# Half the bearing area: what happens when the surfaces attract?

## The result and the assumption under study

Press a rigid flat wafer against one pad asperity with the parabolic profile $z=r^2/(2R)$, where $R$ is the tip radius. Let $\delta>0$ be the distance by which the wafer plane has advanced past the undeformed tip, measured relative to pad material far from the contact.

Cutting the undeformed profile at depth $\delta$ gives a disc with $r^2=2R\delta$. Its area is the bearing area,
$$A_b=2\pi R\delta .$$
Hertz contact gives the area $A_H=\pi R\delta$, which is half of $A_b$.

The assumption examined here is that **the two surfaces do not attract each other**, so that the contact carries no tension. The other premises stay in place:

- The pad is linearly elastic, with plane-strain modulus $E^*=E/(1-\nu^2)$.
- The contact is frictionless and circular, and the asperity deforms as a half-space.
- The oxide-covered wafer is rigid and flat.

**Predict.** Will attraction raise or lower the ratio $A/A_b$ at fixed $\delta$? Write down a guess; the third step settles it.

## Step 1: build the pressure from flat punches

Count pressure $p$ as positive in compression, and let $u(r)$ be the surface displacement of the pad away from the wafer. The gap between the surfaces is
$$g(r)=\frac{r^2}{2R}-\delta+u(r).$$
Contact over $r<a$ requires $g=0$ there, so $u=\delta-r^2/(2R)$.

The flat-punch solution of the elastic half-space supplies the building block. The pressure
$$p=\frac{E^*c}{\pi\sqrt{s^2-r^2}}\qquad (r<s)$$
produces the uniform displacement $c$ for $r<s$, and the displacement $(2c/\pi)\arcsin(s/r)$ for $r>s$.

**Predict.** Which weights $c$ must punches of radius $s$ from $0$ to $a$ carry so that their sum is a parabola?

Take $dc=(2s/R)\,ds$. At a point $r<a$, the larger punches contribute their uniform displacement and the smaller ones their outer displacement:
$$\int_r^a\frac{2s}{R}\,ds+\int_0^r\frac{2}{\pi}\arcsin\!\left(\frac sr\right)\frac{2s}{R}\,ds=\frac{a^2-r^2}{R}+\frac{4r^2}{\pi R}\int_0^1 t\arcsin t\,dt .$$
The last integral equals $\pi/8$, so the displacement is $a^2/R-r^2/(2R)$. This has the required curvature. The missing constant,
$$u_0=\delta-\frac{a^2}{R},$$
comes from one more punch of radius $a$. Summing the pressures gives
$$p(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2}+\frac{E^*u_0}{\pi\sqrt{a^2-r^2}} .$$

So far $a$ is free: each radius has its own pressure field that fits the parabola. Another condition must select the radius.

## Step 2: find where the assumption enters

**Predict.** What goes wrong at the contact edge if $u_0>0$? What happens there if $u_0<0$?

Outside the contact, the same sum of punches gives
$$g(r)=\frac{4}{\pi R}\int_a^r s\arccos\!\left(\frac sr\right)ds-\frac{2u_0}{\pi}\arccos\!\left(\frac ar\right).$$
Since $\arccos(s/r)\le\arccos(a/r)$ in the integral,
$$g(r)\le\frac{2}{\pi}\arccos\!\left(\frac ar\right)\left[\frac{r^2-a^2}{R}-u_0\right].$$
For $u_0>0$ the bracket is negative just outside the edge, and the bodies would overlap. Impenetrability therefore demands $u_0\le0$.

For $u_0<0$ the second pressure term tends to $-\infty$ at the edge, which is tension. Surfaces that do not attract cannot carry it, so the assumption demands $u_0\ge0$.

Together the two conditions leave $u_0=0$, hence
$$a^2=R\delta,\qquad \frac{A_H}{A_b}=\frac{\pi R\delta}{2\pi R\delta}=\frac12 .$$

This is where the assumption enters. It leaves the parabola, the elastic law and the bearing area untouched, and it selects the contact radius. Once it is dropped, impenetrability still gives $a^2\ge R\delta$. Within the remaining premises, the contact area is then at least half the bearing area.

## Step 3: let an energy balance choose the radius

Let $w>0$ be the energy released per unit area when pad and oxide surfaces join in the slurry. Take the attraction to be so short-ranged that it contributes $-\pi a^2w$ to the energy and nothing from the open gap. Hold $\delta$ fixed, so that no external work is done while $a$ adjusts.

The elastic energy is half the integral of pressure times displacement:
$$U=\frac12\int_0^a p(r)\left(\delta-\frac{r^2}{2R}\right)2\pi r\,dr .$$
With $q=\sqrt{a^2-r^2}$ and $r\,dr=-q\,dq$, this becomes
$$U=E^*\int_0^a\left(\frac{2q^2}{R}+\delta-\frac{a^2}{R}\right)\left(\delta-\frac{a^2-q^2}{2R}\right)dq
=E^*\left(a\delta^2-\frac{2a^3\delta}{3R}+\frac{a^5}{5R^2}\right).$$

**Predict.** Differentiate $U$ with respect to $a$ before reading on. What familiar combination appears?

The derivative is a perfect square, and the total energy $\Pi=U-\pi a^2w$ satisfies
$$\frac{d\Pi}{da}=E^*\left(\frac{a^2}{R}-\delta\right)^2-2\pi aw .$$

For $w=0$ this is non-negative over the allowed range $a^2\ge R\delta$. The minimum then sits at the end of the range, $a^2=R\delta$, and the Hertz radius returns.

For $w>0$ the derivative is negative at that end, so the contact spreads until
$$\frac{a^2}{R}-\delta=\sqrt{\frac{2\pi aw}{E^*}} .$$
The positive root is the one that respects impenetrability. Attraction therefore raises $A/A_b$, which answers the opening question.

## Step 4: extract the first correction

Measure the area in units of the Hertz area, $x=A/A_H=a^2/(R\delta)$. The condition becomes
$$x-1=\varepsilon\,x^{1/4},\qquad
\varepsilon=\sqrt{\frac{2\pi w}{E^*\delta}}\left(\frac R\delta\right)^{1/4}.$$
For $x\ge1$ the quantity $(x-1)/x^{1/4}$ rises steadily from zero without bound. There is thus one solution, and $d\Pi/da$ changes there from negative to positive, so it is the energy minimum.

**Predict.** For small $\varepsilon$, what is $x$ to first order? Does the next term raise or lower it?

Set $x=1$ on the right-hand side to obtain $x\approx1+\varepsilon$. Put this back, using $(1+\varepsilon)^{1/4}\approx1+\varepsilon/4$, to obtain the next term:
$$\boxed{\frac{A}{A_b}=\frac12\left(1+\varepsilon+\frac{\varepsilon^2}{4}+\dots\right)}$$
The first correction to the one-half is $\varepsilon/2$. The full solution lies above the first-order value, because $x>1$ makes $x^{1/4}>1$.

The correction varies as $w^{1/2}$, $E^{*-1/2}$, $R^{1/4}$ and $\delta^{-3/4}$. Quadrupling $w$ doubles it, while pressing deeper reduces it.

## Step 5: put in a pad asperity

Consider a model hard pad asperity with tip radius 30 µm on a rigid, flat oxide surface. Its assumed plane-strain modulus is 0.3 GPa, and the assumed energy of joining in slurry is 0.02 J/m². The depth is set to 500 nm.

**Predict.** Is the correction nearer one percent, ten percent or one hundred percent?

The formula gives $\varepsilon=$ 0.0806, so the first-order increase in contact area is 8.06 percent. The contact radius grows from the Hertz value of 3.87 µm to 4.03 µm when the full condition is solved.

Two further depths show the trend for the same model:

| Depth $\delta$ (nm) | $\varepsilon$ | $A/A_b$, first order | $A/A_b$, full condition |
|---:|---:|---:|---:|
| 100 | 0.269 | 0.635 | 0.643 |
| 500 | 0.0806 | 0.540 | 0.541 |
| 1000 | 0.0479 | 0.524 | 0.524 |

At the middle depth the bearing area exceeds the contact area by a factor of 1.85, instead of the factor 2 found without attraction. These values belong to the model, since they rest on the assumed $E^*$ and $w$.

## Step 6: carry the correction to many asperities

Suppose several parabolic asperities share the radius $R$, are pressed to depths $\delta_i>0$, and do not influence one another elastically. Count their areas alone.

**Predict.** Does the ratio of total areas depend on how the depths are distributed?

Without attraction, the totals are $\sum_i\pi R\delta_i$ and $\sum_i2\pi R\delta_i$. Their ratio is one-half for any set of depths. With attraction, the first-order total is
$$A_{\rm tot}=\pi R\sum_i\delta_i+\pi R^{5/4}\sqrt{\frac{2\pi w}{E^*}}\sum_i\delta_i^{1/4}.$$
The second sum is not proportional to the first, so the ratio now depends on the distribution of depths. A single factor of two no longer converts a bearing-area curve into contact area.

## Check yourself

**Question.** At what depth does the attractive contact become as large as the bearing area?

**Answer.** Equality means $a^2=2R\delta$, or $x=2$. The small-$\varepsilon$ expansion is not needed: insert $a^2=2R\delta$ into the full condition to get
$$\delta=\sqrt{\frac{2\pi w}{E^*}}\,(2R\delta)^{1/4}
\quad\Longrightarrow\quad
\delta_1=\left[2R\left(\frac{2\pi w}{E^*}\right)^2\right]^{1/3}.$$
For the model asperity, $\delta_1=$ 21.9 nm. At smaller positive depths $\varepsilon$ is larger, so $x>2$, and the bearing area underestimates the contact. At greater depths it overestimates the contact, and the overestimate approaches a factor of two as $\varepsilon\to0$.

The full-condition curve falls through $A/A_b=1$ at $\delta_1$ and then flattens towards one-half, while the first-order curve stays below it and closes in as the depth grows. Both show $A/A_b$ against $\delta$ for the model asperity, with $R=$ 30 µm, $E^*=$ 0.3 GPa and $w=$ 0.02 J/m² held fixed.

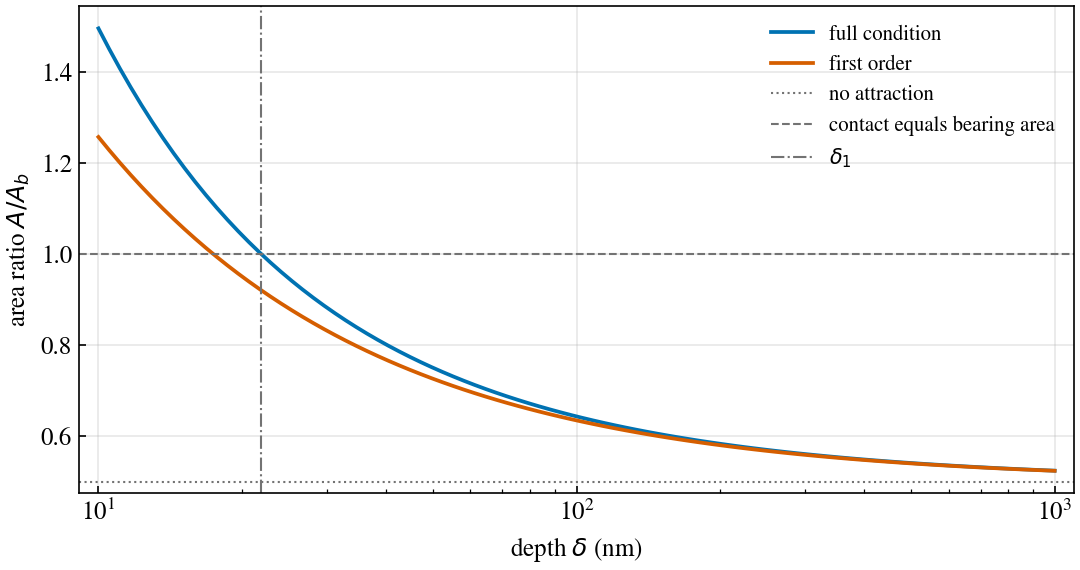

